\section*{Effective number of critical bumps in a square array}

\subsection*{Statement}

An infrared detector is joined to a silicon readout chip by $N=n^2$ indium bumps, with $n\ge 2$. The joint is described by four premises.

\begin{enumerate}
\item \emph{Geometry.} The bumps occupy a square lattice of pitch $p$ centred on the chip centre. In units of the half-side $a=(n-1)p/2$ their coordinates are $(x_i,x_k)$, where $x_i=-1+2i/(n-1)$ and $i,k=0,\dots,n-1$. The four corner bumps lie at the distance $R=\sqrt2\,a$ from the centre.
\item \emph{Load.} A bump at distance $r$ from the centre carries the load $\gamma=\gamma_c\,r/R$, where $\gamma_c$ is the corner load. Let the chips stay flat, expand freely and isotropically, and remain aligned in centre and orientation. A temperature change $\Delta T$ then displaces the two ends of a bump by $|\Delta\alpha\,\Delta T|\,r$ relative to each other, where $\Delta\alpha$ is the difference of the linear expansion coefficients. If the load is taken to be the shear strain of a bump of height $h$, then $\gamma_c=|\Delta\alpha\,\Delta T|\,R/h$.
\item \emph{Strength.} A bump survives the load $\gamma$ with the Weibull probability $\exp[-(\gamma/\gamma_0)^m]$. All bumps have the same scale $\gamma_0$ and modulus $m$, and their strengths are independent.
\item \emph{Failure.} The array fails when its first bump fails, so the loads are those of the intact array.
\end{enumerate}

The survival probability of the array is the product of those of its bumps. The failure probability is therefore
\begin{equation}\label{eq:P}
P=1-\exp\!\left[-N_{\mathrm{eff}}\left(\frac{\gamma_c}{\gamma_0}\right)^{m}\right],
\end{equation}
with
\begin{equation}\label{eq:def}
N_{\mathrm{eff}}=\sum_{i,k=0}^{n-1}f(x_i,x_k),\qquad
f(x,y)=\left(\frac{x^2+y^2}{2}\right)^{m/2}.
\end{equation}
Equation~\eqref{eq:P} is the failure probability of $N_{\mathrm{eff}}$ bumps that all carry the corner load, and this defines the effective number of critical bumps.

\textbf{Result.} Under premises 1 to 4,
\begin{equation}\label{eq:main}
N_{\mathrm{eff}}\simeq\frac{4N}{m^2}\qquad\text{for}\qquad 1\ll m\ll\sqrt N .
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1 when $m\to\infty$ and
\begin{equation}\label{eq:lambda}
\lambda=\frac{m}{n-1}\to0 ,
\end{equation}
at any relative rate. Each corner thus counts as a fully loaded square region of side $1/\lambda\simeq n/m$ pitches, and the condition $\lambda\ll1$ says that this region contains many bumps. The corner load $\gamma_*$ at which the array survives with probability $1/e$ follows from \eqref{eq:P}:
\begin{equation}\label{eq:char}
\gamma_*=\gamma_0\,N_{\mathrm{eff}}^{-1/m}\simeq\gamma_0\left(\frac{m^2}{4N}\right)^{1/m}.
\end{equation}

Each of the two derivations below proves \eqref{eq:main} through a pair of bounds. The first gives, for $m\ge4$,
\begin{equation}\label{eq:A}
\left(1-\frac4m\right)^2\le\frac{N_{\mathrm{eff}}}{4G(\lambda)^2}\le\left(1+\frac{16}{m}\right)^2,
\qquad G(\lambda)=\frac{1}{1-e^{-\lambda}} .
\end{equation}
The second gives, for $m\ge1$,
\begin{equation}\label{eq:B}
(n-1)^2\,I(m)\le N_{\mathrm{eff}}\le n^2e^{\lambda}\,I(m),
\qquad I(m)=\int_0^1\!\!\int_0^1 f(x,y)\,dx\,dy ,
\end{equation}
and, for $m>2$,
\begin{equation}\label{eq:I}
I(m)=\frac{4\,(1+\varepsilon)}{m(m+2)},\qquad
-2^{-m/2}\le\varepsilon\le\frac{32\,m}{(m-2)^3}.
\end{equation}

\subsection*{Example}

Take an array with $n$ = 512 bumps per side, pitch 15~$\mu$m and bump height 8~$\mu$m, cooled by 100~K. Silicon has the compiled expansion coefficient 2.6~ppm/K (at 293~K, Kaye and Laby), which the model holds constant over this interval. The detector coefficient of 5~ppm/K, the Weibull scale $\gamma_0$ = 0.3 and the modulus $m$ = 20 are assumed parameters, so the following figures are those of the model.

The corner distance is 5.42~mm, the corner strain is 0.163, and $\lambda$ = 0.0391. Of the 262144 bumps, \eqref{eq:main} counts 2621 as critical. The bounds \eqref{eq:B}, with $I(m)$ integrated numerically, place $N_{\mathrm{eff}}$ between 2413 and 2519. The failure probability accordingly lies between 1.15\,\% and 1.20\,\%, and \eqref{eq:main} gives 1.25\,\%. The characteristic corner strain $\gamma_*$ lies between 0.2028 and 0.2032, and the last member of \eqref{eq:char} gives 0.2024. Its relative error is smaller than that of the count because $N_{\mathrm{eff}}$ enters through its $m$th root.

\subsection*{First derivation: factorisation of the lattice sum}

The sum \eqref{eq:def} is enclosed between two squares of single sums, and these are compared with a geometric series.

\emph{Factorisation.} Put $q=(x^2+y^2)/2$. The inequality of the arithmetic and geometric means gives $q\ge|xy|$, and the tangent to the exponential gives $q\le e^{q-1}$. Raising both to the power $m/2$ yields
\begin{equation}
|x|^{m/2}\,|y|^{m/2}\le f(x,y)\le e^{-m(1-x^2)/4}\,e^{-m(1-y^2)/4}.
\end{equation}
Each bound is a function of $x$ times the same function of $y$. Summation over the lattice therefore gives
\begin{equation}\label{eq:S}
S_-^2\le N_{\mathrm{eff}}\le S_+^2,\qquad
S_-=\sum_{i=0}^{n-1}|x_i|^{m/2},\qquad
S_+=\sum_{i=0}^{n-1}e^{-m(1-x_i^2)/4}.
\end{equation}

\emph{Counting from the edge.} Number the rows inward from the nearer edge by $j=0,1,\dots$, so that $|x_i|=1-u$ with $u=2j/(n-1)\le1$. Each value $u<1$ occurs twice, and $u=1$ occurs once if $n$ is odd. By the definition of $\lambda$,
\begin{equation}
\frac{mu}{2}=\lambda j,\qquad \frac{mu^2}{4}=\frac{\lambda^2j^2}{m}.
\end{equation}
The geometric series is $\sum_{j\ge0}e^{-\lambda j}=G(\lambda)$. Differentiating it twice with respect to $\lambda$ and using $\sinh z\ge z$ for $z\ge0$ gives
\begin{equation}\label{eq:moment}
\sum_{j\ge0}\lambda^2j^2e^{-\lambda j}
=G(\lambda)\,(1+e^{-\lambda})\left[\frac{\lambda/2}{\sinh(\lambda/2)}\right]^2\le2\,G(\lambda).
\end{equation}

\emph{Lower bound.} From $e^u\ge1+u$ it follows that $1-u\ge e^{-u}(1-u^2)$ for $0\le u\le1$. Bernoulli's inequality, valid for the exponent $m/2\ge1$, gives $(1-u^2)^{m/2}\ge1-mu^2/2$. Together they yield
\begin{equation}
(1-u)^{m/2}\ge e^{-\lambda j}\left(1-\frac{2\lambda^2j^2}{m}\right).
\end{equation}
For $m\ge4$ the right side is negative whenever $u\ge1$, so extending its sum to all $j\ge0$ lowers that sum. A central row contributes zero to $S_-$. With \eqref{eq:moment},
\begin{equation}\label{eq:Sminus}
S_-\ge2\sum_{j\ge0}e^{-\lambda j}\left(1-\frac{2\lambda^2j^2}{m}\right)\ge2\,G(\lambda)\left(1-\frac4m\right).
\end{equation}

\emph{Upper bound.} Since $1-x_i^2=2u-u^2$, a term of $S_+$ equals $e^{-\lambda j}e^{w}$ with $w=\lambda^2j^2/m$. For $u\le1$ one has $w=mu^2/4\le mu/4=\lambda j/2$. The inequality $e^w\le1+we^w$ then gives
\begin{equation}
e^{-\lambda j}e^{w}\le e^{-\lambda j}+\frac{\lambda^2j^2}{m}\,e^{-\lambda j/2}.
\end{equation}
Equation~\eqref{eq:moment}, applied with $\lambda/2$ in place of $\lambda$, bounds the sum of the last term:
\begin{equation}
\sum_{j\ge0}\lambda^2j^2e^{-\lambda j/2}\le8\,G(\lambda/2)=8\,(1+e^{-\lambda/2})\,G(\lambda)\le16\,G(\lambda).
\end{equation}
All terms are positive, so counting a central row twice and extending the sum to all $j\ge0$ preserve the inequality:
\begin{equation}\label{eq:Splus}
S_+\le2\,G(\lambda)\left(1+\frac{16}{m}\right).
\end{equation}

\emph{Limit.} For $m\ge4$ the last member of \eqref{eq:Sminus} is non-negative. Squaring \eqref{eq:Sminus} and \eqref{eq:Splus} and inserting them in \eqref{eq:S} proves \eqref{eq:A}. Hence $N_{\mathrm{eff}}/(4G^2)\to1$ as $m\to\infty$, uniformly in $\lambda$. The limiting form can be written as
\begin{equation}\label{eq:corner}
4G(\lambda)^2=4\sum_{j,l\ge0}e^{-\lambda(j+l)}
=\frac{4N}{m^2}\left(1-\frac1n\right)^2\left(\frac{\lambda}{1-e^{-\lambda}}\right)^2 .
\end{equation}
The double sum describes four corners, in each of which the weight of a bump falls by a factor $e$ over $1/\lambda$ pitches along either edge. When $m\to\infty$ and $\lambda\to0$, the number $n=1+m/\lambda$ grows without bound and the last two factors of \eqref{eq:corner} tend to 1. This proves \eqref{eq:main}.

\subsection*{Second derivation: convexity and the divergence theorem}

The sum \eqref{eq:def} is compared with an area integral, which is then converted into an integral along the edge of the array.

\emph{From the sum to an integral.} The function $f$ is homogeneous of degree $m$. For $m\ge1$ it is also convex, being an increasing convex function of the distance from the origin. By symmetry its mean over the square $|x|,|y|\le1$ is $I(m)$. By homogeneity its mean over the square $|x|,|y|\le b$ is $b^mI(m)$.

First surround each bump by a square cell of side $2/(n-1)$ centred on it. These $n^2$ cells tile the square with $b=n/(n-1)$. By Jensen's inequality the value of a convex function at the centre of a cell does not exceed its mean over the cell. Adding the cells gives
\begin{equation}\label{eq:upper}
N_{\mathrm{eff}}\le n^2\left(1+\frac{1}{n-1}\right)^{m}I(m)\le n^2e^{\lambda}I(m).
\end{equation}

Next take the $(n-1)^2$ cells that have bumps at their vertices. They tile the square with $b=1$. Every point of a cell is a convex combination of the four vertices with bilinear weights, so $f$ does not exceed the bilinear interpolation of its vertex values. The mean of that interpolation over the cell is one quarter of the sum of the four values. Each bump belongs to at most four cells, so adding the cells gives
\begin{equation}\label{eq:lower}
(n-1)^2I(m)\le N_{\mathrm{eff}}.
\end{equation}
Equations~\eqref{eq:upper} and \eqref{eq:lower} prove \eqref{eq:B}.

\emph{From the area to the edge.} Let $m>2$ from here on. Euler's theorem for homogeneous functions, $x\,\partial_xf+y\,\partial_yf=mf$, implies
\begin{equation}
\partial_x(xf)+\partial_y(yf)=(m+2)f .
\end{equation}
Integrate this over the quadrant $0\le x,y\le1$ and apply the divergence theorem to the field $(xf,yf)$. Its normal component vanishes on the two axes. On the edges $x=1$ and $y=1$ the outward component equals $f$, and the two edges contribute equally. Thus
\begin{equation}\label{eq:edge}
I(m)=\frac{2J}{m+2},\qquad J=\int_0^1Q^{m/2}\,dt,\qquad Q=\frac{1+t^2}{2}.
\end{equation}

\emph{The edge integral.} Since $dQ/dt=t$ and $Q=t+(1-t)^2/2$, the integrand splits into a total derivative and a remainder:
\begin{equation}
Q^{m/2}=\frac2m\,\frac{d}{dt}Q^{m/2}+\frac{(1-t)^2}{2}\,Q^{m/2-1}.
\end{equation}
With $Q(0)=1/2$ and $Q(1)=1$, integration gives
\begin{equation}\label{eq:J}
J=\frac2m\left(1-2^{-m/2}\right)+K,\qquad
K=\frac12\int_0^1(1-t)^2\,Q^{m/2-1}\,dt .
\end{equation}
Put $s=1-t$. For $0\le s\le1$ one has $Q=1-s+s^2/2\le1-s/2\le e^{-s/2}$. The exponent $m/2-1$ is positive, so
\begin{equation}\label{eq:K}
0\le K\le\frac12\int_0^\infty s^2e^{-(m-2)s/4}\,ds=\frac{64}{(m-2)^3}.
\end{equation}
Therefore $J=(2/m)(1+\varepsilon)$ with $\varepsilon=mK/2-2^{-m/2}$. Inserting this in \eqref{eq:edge} and using \eqref{eq:K} proves \eqref{eq:I}.

\emph{Limit.} Dividing \eqref{eq:B} by $4N/m^2$ and using \eqref{eq:I} gives
\begin{equation}
\left(1-\frac1n\right)^2\frac{m\,(1+\varepsilon)}{m+2}
\le\frac{N_{\mathrm{eff}}}{4N/m^2}
\le e^{\lambda}\,\frac{m\,(1+\varepsilon)}{m+2}.
\end{equation}
When $m\to\infty$ and $\lambda\to0$, both $\varepsilon$ and $1/n$ tend to zero, so both outer members tend to 1. This proves \eqref{eq:main} a second time.

\subsection*{What each route assumes}

\emph{Both routes} start from the sum \eqref{eq:def}, and neither uses a result of the other. Independent strengths and failure at the first bump turn the survival probability into a product. The common Weibull law makes $N_{\mathrm{eff}}$ independent of $\gamma_c$ and $\gamma_0$. The linear load fixes the exponent of $r/R$ in the sum: a load $\gamma_c(r/R)^\nu$ with $\nu>0$ replaces $m$ by $\nu m$ in \eqref{eq:def}, and gives $N_{\mathrm{eff}}\simeq4N/(\nu m)^2$ for $1\ll\nu m\ll\sqrt N$.

\emph{The first route} uses the product structure of the lattice, in which every row has the same set of coordinates. It needs large $m$ to bring its bounds together, and it places no condition on $\lambda$ until the last step. It therefore covers sparse arrays as well. For $m\to\infty$ at fixed $\lambda$ it gives $N_{\mathrm{eff}}\to4/(1-e^{-\lambda})^2$, which exceeds $4N/m^2$ by the limiting factor $[\lambda/(1-e^{-\lambda})]^2>1$. The condition $\lambda\to0$ thus cannot be dropped from \eqref{eq:main}. If $\lambda$ also grows without bound, $N_{\mathrm{eff}}$ tends to 4, the number of corner bumps.

\emph{The second route} uses the convexity and homogeneity of $f$ and a tiling by equal cells. It needs small $\lambda$ to bring its bounds together, and large $m$ enters at the last step. It therefore covers dense arrays of moderate modulus as well. For $n\to\infty$ at fixed $m$ it gives $N_{\mathrm{eff}}/N\to I(m)$, and by \eqref{eq:I}
\begin{equation}
I(m)=\frac{4}{m^2}\left[1-\frac2m+O(m^{-2})\right].
\end{equation}
When the limit $n\to\infty$ is taken first, at fixed $m$, the leading relative correction to \eqref{eq:main} for large $m$ is consequently $-2/m$.

The table compares the sum \eqref{eq:def} with the intermediate forms of the two routes and with the result \eqref{eq:main}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $m$ & $\lambda$ & sum \eqref{eq:def} & $4G(\lambda)^2$ & $N\,I(m)$ & $4N/m^2$\\
\hline
64 & 4 & 0.0635 & 678 & 1060 & 637 & 1024\\
64 & 10 & 0.159 & 168 & 186 & 144 & 164\\
64 & 40 & 0.635 & 17.7 & 18.1 & 9.78 & 10.2\\
16 & 40 & 2.67 & 4.62 & 4.62 & 0.611 & 0.640\\
\hline
\end{tabular}
\end{center}

In the first row, which has the smallest $m$ and $\lambda$, the form $N\,I(m)$ is closer to the sum than $4G^2$ is. In the last two rows $4G^2$ is the closer one. In the second row $N\,I(m)$ lies below both $4N/m^2$ and the sum, so the corrections for finite modulus and for finite pitch act in opposite directions. In the last row $\lambda>1$, and $4N/m^2$ falls below the contribution of the four corner bumps alone.

The modulus $m$ is varied in the figure at fixed $n$ = 64, with the three approximate forms drawn as curves and the sum \eqref{eq:def} as points. The sum lies close to $N\,I(m)$ at small $m$ and follows $4G(\lambda)^2$ at large $m$, where it levels off at the four corner bumps. The result $4N/m^2$ is close to the sum only in between, for $1\ll m\ll\sqrt N$, being too high at smaller $m$ and too low as $\lambda$ approaches and exceeds 1.

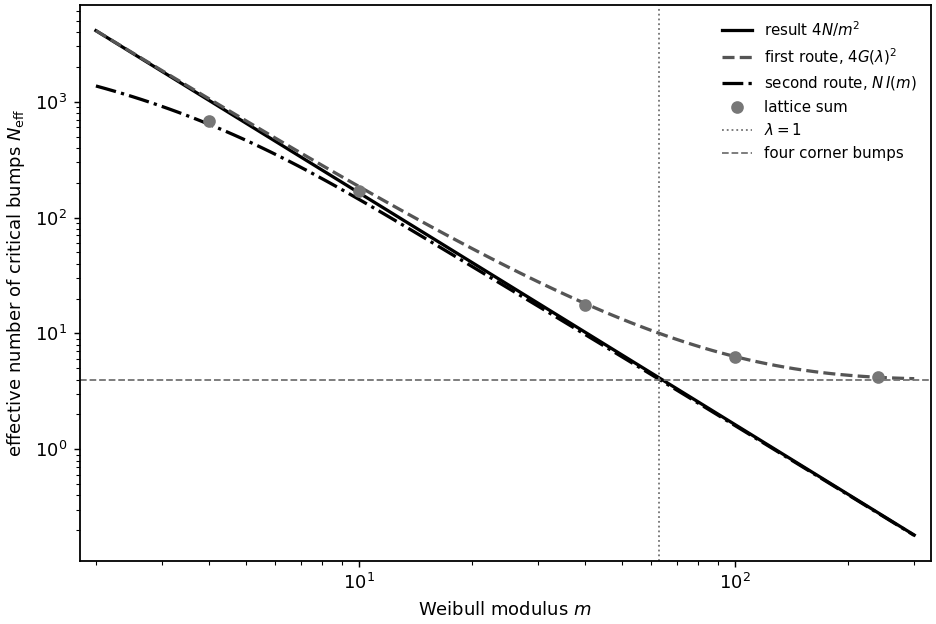

